# Aliased dispersion relation and the finite-grid instability

## Problem

A one-dimensional electrostatic particle simulation follows a cold electron beam of speed $v_0$ through a uniform, immobile background of nitrogen ions with equal mean charge density. Time is continuous; space carries a grid of spacing $\Delta x$.

(a) Derive the dispersion relation of small perturbations for a general particle shape.
(b) Evaluate it for linear weighting, and check the continuum limit and the beam at rest.
(c) Show that the aliases cause growth.
(d) Compute the growth rate for a beam used to generate a nitrogen plasma.

## Premises and conventions

1. The electrons have charge $q=-e$, mass $m$ and mean density $n_0$. They obey Newtonian dynamics without collisions and form a cold fluid with one velocity at each point. Secondary electrons are left out of the model.
2. The system is periodic with length $L=N\Delta x$. Grid points are $X_j=j\Delta x$, and wavenumbers are $k=2\pi\mu/L$ with integer $\mu$.
3. The particle shape $S(x)$ is even and has unit integral. Its transform is $S(k)=\int S(x)e^{-ikx}dx$, so $S(k=0)=1$. In sums over the periodic system, periodic images of the shape are included.
4. Deposition and force interpolation use the same shape:
$$\rho_j=q\int n(x)\,S(X_j-x)\,dx+en_0,\qquad F(x)=q\,\Delta x\sum_j E_j\,S(X_j-x).$$
5. The field equations on the grid are
$$\frac{\phi_{j+1}-2\phi_j+\phi_{j-1}}{\Delta x^2}=-\frac{\rho_j}{\varepsilon_0},\qquad E_j=-\frac{\phi_{j+1}-\phi_{j-1}}{2\Delta x}.$$
6. Perturbations vary in time as $e^{-i\omega t}$. Thus $\operatorname{Im}\omega>0$ means growth. The beam plasma frequency is $\omega_p=\sqrt{n_0e^2/(\varepsilon_0m)}$.

These rules conserve the total electron momentum. By premise 4, the total force on the electrons is $\Delta x\sum_j(\rho_j-en_0)E_j$. The background part vanishes because $\sum_jE_j$ is a periodic sum of differences. The remainder is proportional to
$$\sum_j(\phi_{j+1}-\phi_{j-1})(\phi_{j+1}-2\phi_j+\phi_{j-1})
=\sum_j\left[\phi_{j+1}^2-\phi_{j-1}^2-2\phi_j\phi_{j+1}+2\phi_j\phi_{j-1}\right]=0,$$
since a shift of the index maps the positive terms onto the negative ones.

## (a) Dispersion relation

**Step 1: equilibrium.** A uniform density deposits $qn_0$ at every grid point, because $S$ has unit integral. The ions cancel this charge. The field vanishes, and the uniform beam moves at constant $v_0$. All fields below are first-order perturbations.

**Step 2: field solver.** Define the transform of a grid quantity by
$$G(k)=\Delta x\sum_{j=0}^{N-1}G_je^{-ikX_j}.$$
It has period $2\pi/\Delta x$ in $k$, because $X_j$ is a multiple of $\Delta x$. A shift $j\to j\pm1$ multiplies the transform by $e^{\pm ik\Delta x}$. The difference equations therefore become
$$E(k)=-i\kappa\,\phi(k),\qquad K^2\phi(k)=\frac{\rho(k)}{\varepsilon_0},$$
$$\kappa=\frac{\sin k\Delta x}{\Delta x},\qquad K^2=\frac{4}{\Delta x^2}\sin^2\frac{k\Delta x}{2}.$$
For $K^2\ne0$, elimination of $\phi$ gives
$$E(k)=-\frac{i\kappa}{\varepsilon_0K^2}\,\rho(k).\tag{1}$$

**Step 3: force.** The force is defined at every position $x$, so its transform is an integral over the period. Shifting the integration variable by $X_j$ in each term and using the evenness of $S$ gives
$$F(k)=q\,S(k)\,E(k).$$
This holds for every allowed $k$, including those outside the first zone. Define
$$k_p=k+\frac{2\pi p}{\Delta x},\qquad p=0,\pm1,\pm2,\ldots$$
Since $E(k_p)=E(k)$,
$$F(k_p)=q\,S(k_p)\,E(k).\tag{2}$$
One grid mode thus drives the particles at all its alias wavenumbers.

**Step 4: beam response.** The linearised momentum and continuity equations are
$$\left(\partial_t+v_0\partial_x\right)v_1=\frac{F}{m},\qquad
\left(\partial_t+v_0\partial_x\right)n_1+n_0\,\partial_xv_1=0.$$
At wavenumber $k_p$ and frequency $\omega\ne k_pv_0$ they give
$$v_1(k_p)=\frac{iF(k_p)}{m(\omega-k_pv_0)},\qquad
n_1(k_p)=\frac{k_pn_0v_1(k_p)}{\omega-k_pv_0}
=\frac{i\,n_0k_pF(k_p)}{m(\omega-k_pv_0)^2}.\tag{3}$$
The frequency is the same for all $p$. The coefficients of the linear system do not depend on time, and continuous time introduces no frequency aliases.

**Step 5: deposition.** Before sampling, the perturbed charge density is the convolution $q\,n_1*S$, whose Fourier coefficient at $k'$ is $qS(k')n_1(k')$. Inserting its Fourier series in the grid transform gives
$$\rho(k)=\sum_{k'}qS(k')n_1(k')\;\frac1N\sum_{j=0}^{N-1}e^{i(k'-k)j\Delta x}.$$
The geometric sum over $j$ equals $N$ if $k'-k$ is a multiple of $2\pi/\Delta x$, and zero for all other allowed $k'$. Hence
$$\rho(k)=q\sum_pS(k_p)\,n_1(k_p).\tag{4}$$

**Step 6: closure.** Insert (2) and (3) in (4):
$$\rho(k)=\frac{i\,q^2n_0}{m}\,E(k)\sum_p\frac{k_pS(k_p)^2}{(\omega-k_pv_0)^2}.$$
Now replace $E(k)$ using (1). The factors $i$ and $-i$ multiply to $1$. For a nonzero $\rho(k)$, division yields
$$\boxed{\,1=\omega_p^2\,\frac{\kappa}{K^2}\sum_{p=-\infty}^{\infty}\frac{k_p\,S(k_p)^2}{(\omega-k_pv_0)^2}\,}\tag{5}$$
Conversely, any $\omega$ satisfying (5) gives a nonzero perturbation: choose $E(k)\neq0$ and construct $F$, $v_1$ and $n_1$ from (2) and (3).

## (b) Linear weighting and two checks

Linear weighting has $S(x)=(1-|x|/\Delta x)/\Delta x$ for $|x|<\Delta x$ and zero elsewhere. Its transform is
$$S(k)=\left[\frac{\sin(k\Delta x/2)}{k\Delta x/2}\right]^2.$$
Set
$$\varphi=\frac{k\Delta x}{2},\qquad u_p=\varphi+\pi p=\frac{k_p\Delta x}{2},\qquad 0<\varphi<\frac\pi2.$$
Since $\sin^4u_p=\sin^4\varphi$ and $\kappa/K^2=(\Delta x/2)\cot\varphi$,
$$\frac{\kappa}{K^2}\,k_pS(k_p)^2
=\frac{\Delta x}{2}\cot\varphi\;\frac{2u_p}{\Delta x}\;\frac{\sin^4\varphi}{u_p^4}
=\frac{A}{u_p^3},\qquad A=\cos\varphi\,\sin^3\varphi.$$
With the scaled quantities
$$W=\frac{\omega\Delta x}{2v_0},\qquad \beta=\frac{\omega_p\Delta x}{2v_0},$$
equation (5) becomes
$$1=\beta^2A\,T(W),\qquad T(W)=\sum_p\frac{1}{u_p^3(W-u_p)^2}.\tag{6}$$

**Closed form of the sum.** Expansion about the two poles $u=0$ and $u=W$ gives the partial fractions
$$\frac1{u^3(u-W)^2}=\frac1{W^2u^3}+\frac2{W^3u^2}+\frac3{W^4u}+\frac1{W^3(u-W)^2}-\frac3{W^4(u-W)}.$$
The cotangent series, summed symmetrically in $p$, is $\sum_p(a+\pi p)^{-1}=\cot a$. Its first two derivatives give $\sum_p(a+\pi p)^{-2}=1/\sin^2a$ and $\sum_p(a+\pi p)^{-3}=\cot a/\sin^2a$. Therefore
$$T(W)=\frac{\cot\varphi}{W^2\sin^2\varphi}+\frac{2}{W^3\sin^2\varphi}+\frac{3\cot\varphi}{W^4}
+\frac{1}{W^3\sin^2(W-\varphi)}+\frac{3\cot(W-\varphi)}{W^4}.\tag{7}$$

**Continuum limit.** Let $\Delta x\to0$ at fixed $k$ and bounded $\omega$. Then $A/u_0^3\to1$, while $A/u_p^3\to0$ for each $p\ne0$; the sum of these other terms also tends to zero because $\sum_{p\ne0}|p|^{-3}$ converges and their frequency denominators grow. What remains is
$$(\omega-kv_0)^2=\omega_p^2,\qquad \omega=kv_0\pm\omega_p.$$
Both roots are real, so the continuum model with the same premises has no growing mode.

**Beam at rest.** For $v_0=0$ all denominators equal $\omega^2$. The cubic sum gives
$$\omega^2=\omega_p^2A\sum_p\frac1{u_p^3}
=\omega_p^2\cos\varphi\,\sin^3\varphi\,\frac{\cos\varphi}{\sin^3\varphi}
=\omega_p^2\cos^2\frac{k\Delta x}{2}.$$
The frequencies are real. For this cold beam with linear weighting, growth requires motion relative to the grid.

## (c) Growth caused by the aliases

Choose one alias $p=s$, and look for a root close to its beam frequency $k_sv_0$. Write
$$W=u_s+\beta y,\qquad\text{equivalently}\qquad \omega=k_sv_0+\omega_py.$$
The two forms agree because $2v_0\beta/\Delta x=\omega_p$. Separating the term $p=s$ from (6) gives
$$1=\frac{A}{u_s^3y^2}+\beta^2A\,R_s(u_s+\beta y),\qquad
R_s(W)=\sum_{p\ne s}\frac1{u_p^3(W-u_p)^2}.\tag{8}$$
The function $R_s$ is analytic for $|W-u_s|<\pi$, since the nearest other pole lies at distance $\pi$. At $\beta=0$, equation (8) reduces to
$$y^2=\frac{A}{u_s^3}.$$
Its two roots are nonzero and simple. By the implicit function theorem, each continues to a root of the full equation for sufficiently small $\beta$ at fixed $\varphi$.

The sign of $u_s$ decides the outcome, because $A>0$:

- For $s\ge0$, $u_s>0$ and both limiting roots are real. Equation (8) has real coefficients, so their continuations remain real for sufficiently small $\beta$.
- For $s\le-1$, $u_s<0$ and the limiting roots are a conjugate imaginary pair. One of them grows.

The unstable aliases thus have wavenumbers $k_s$ opposite in sign to $k$. The gridded gradient gives the field the sign that belongs to $k$, whereas the beam bunches according to $k_s$. The restoring response is reversed.

Among the negative $u_s$, the smallest magnitude is $|u_{-1}|=\pi-\varphi$. The alias $s=-1$ therefore has the largest limiting growth rate:
$$\boxed{\,\gamma_0=\omega_p\sqrt{\frac{\cos\varphi\,\sin^3\varphi}{(\pi-\varphi)^3}},\qquad \varphi=\frac{k\Delta x}{2},\quad \beta\to0\,}\tag{9}$$
This rate is independent of $v_0/\Delta x$ at fixed $\omega_p$ and $\varphi$. In this limit, refining the grid at fixed $k\Delta x$ leaves the growth rate unchanged. Momentum conservation does not prevent the instability, since the rules proved above to conserve momentum are the ones that produce it.

The phase advance per cell $k\Delta x$ runs from 0 to $\pi$ in the figure, which shows the limiting growth rates $\omega_p\sqrt{A/|u_s|^3}$ of the first three unstable aliases for $\beta\to0$. The alias $s=-1$ dominates throughout. Its growth rate vanishes at both ends of the range and peaks in the upper half, at wavelengths of only a few cells.

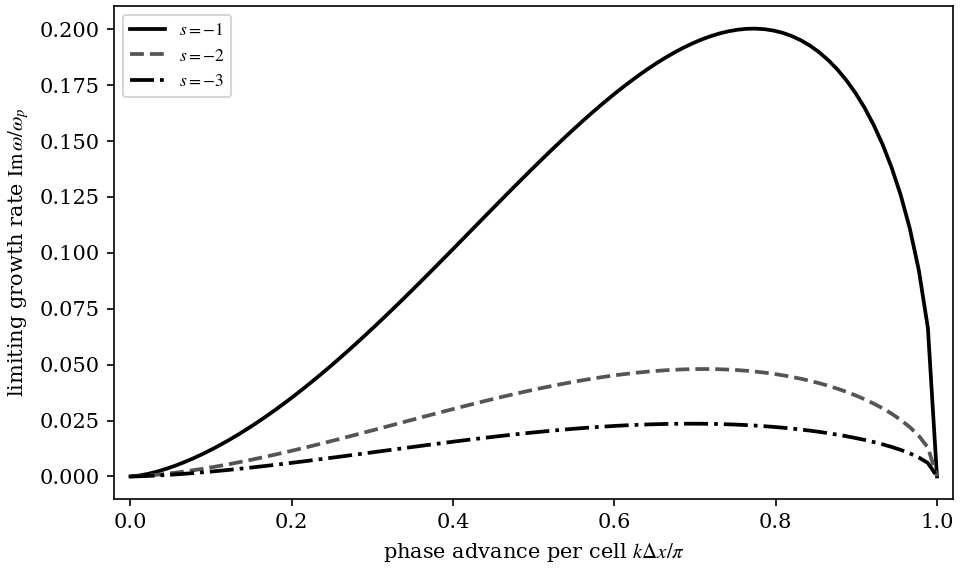

For finite $\beta$, equation (8) with $s=-1$ can be rearranged into the iteration
$$y_{r+1}=\frac{i\,\gamma_0/\omega_p}{\sqrt{1-\beta^2A\,R_{-1}(u_{-1}+\beta y_r)}},\qquad y_0=\frac{i\gamma_0}{\omega_p}.\tag{10}$$
Here $R_{-1}$ is $T$ from (7) minus the term $1/[u_{-1}^3(W-u_{-1})^2]$. A fixed point satisfies (8), hence the full relation (6).

## (d) Electron beam for a nitrogen plasma

The test run contains the beam electrons and immobile $\mathrm{N_2^+}$ ions, according to the premises. The prescribed conditions are:

- accelerating voltage $U=$ 2000 V and beam current density $J=$ 200 A/m²;
- grid spacing $\Delta x=$ 5 mm and $N=$ 64 cells;
- mode number $\mu=$ 24 and run time $t=$ 100 ns.

**Beam parameters.** Energy conservation and the definition of current density give
$$v_0=\sqrt{\frac{2eU}{m}},\qquad n_0=\frac{J}{ev_0}.$$
Their values are $v_0=$ 2.65 × 10⁷ m/s and $n_0=$ 4.71 × 10¹³ m⁻³. The plasma frequency is $\omega_p=$ 3.87 × 10⁸ rad/s.

The beam length $v_0/\omega_p$ is 68.5 mm, which exceeds the grid spacing. The scaled parameter is $\beta=$ 0.0365.

**Mode.** The phase advance per cell is
$$k\Delta x=\frac{2\pi\mu}{N}=\frac{3\pi}{4},\qquad \varphi=\frac{3\pi}{8},\qquad u_{-1}=-\frac{5\pi}{8}.$$

**Growth rate.** Equation (9) gives $\gamma_0/\omega_p=$ 0.200. One iteration of (10), with the sum $R_{-1}$ in (8) taken over 20 aliases on each side of $p=-1$, gives $\gamma/\omega_p=$ 0.200; the two values agree to better than one part in a thousand. Substitution of the iterated root into the alias sum of (5), truncated symmetrically, reproduces the left-hand side to better than one part in a million.

The resulting growth rate is
$$\gamma=\omega_p\operatorname{Im}y,$$
with the value **7.73 × 10⁷ s⁻¹**. The amplitude grows by a factor $e$ in 12.9 ns. During the prescribed run, linear theory multiplies the growing mode by $e^{\gamma t}=$ 2270.

**Identification.** The real frequency is −2.08 × 10¹⁰ rad/s. To leading order it equals $k_{-1}v_0$, so the phase velocity seen on the grid is
$$\frac{k_{-1}v_0}{k}=-\frac53v_0.$$
The grid wave moves against the beam. The continuum roots in part (b) are real for the same beam and background, so this growth is produced by the grid aliases.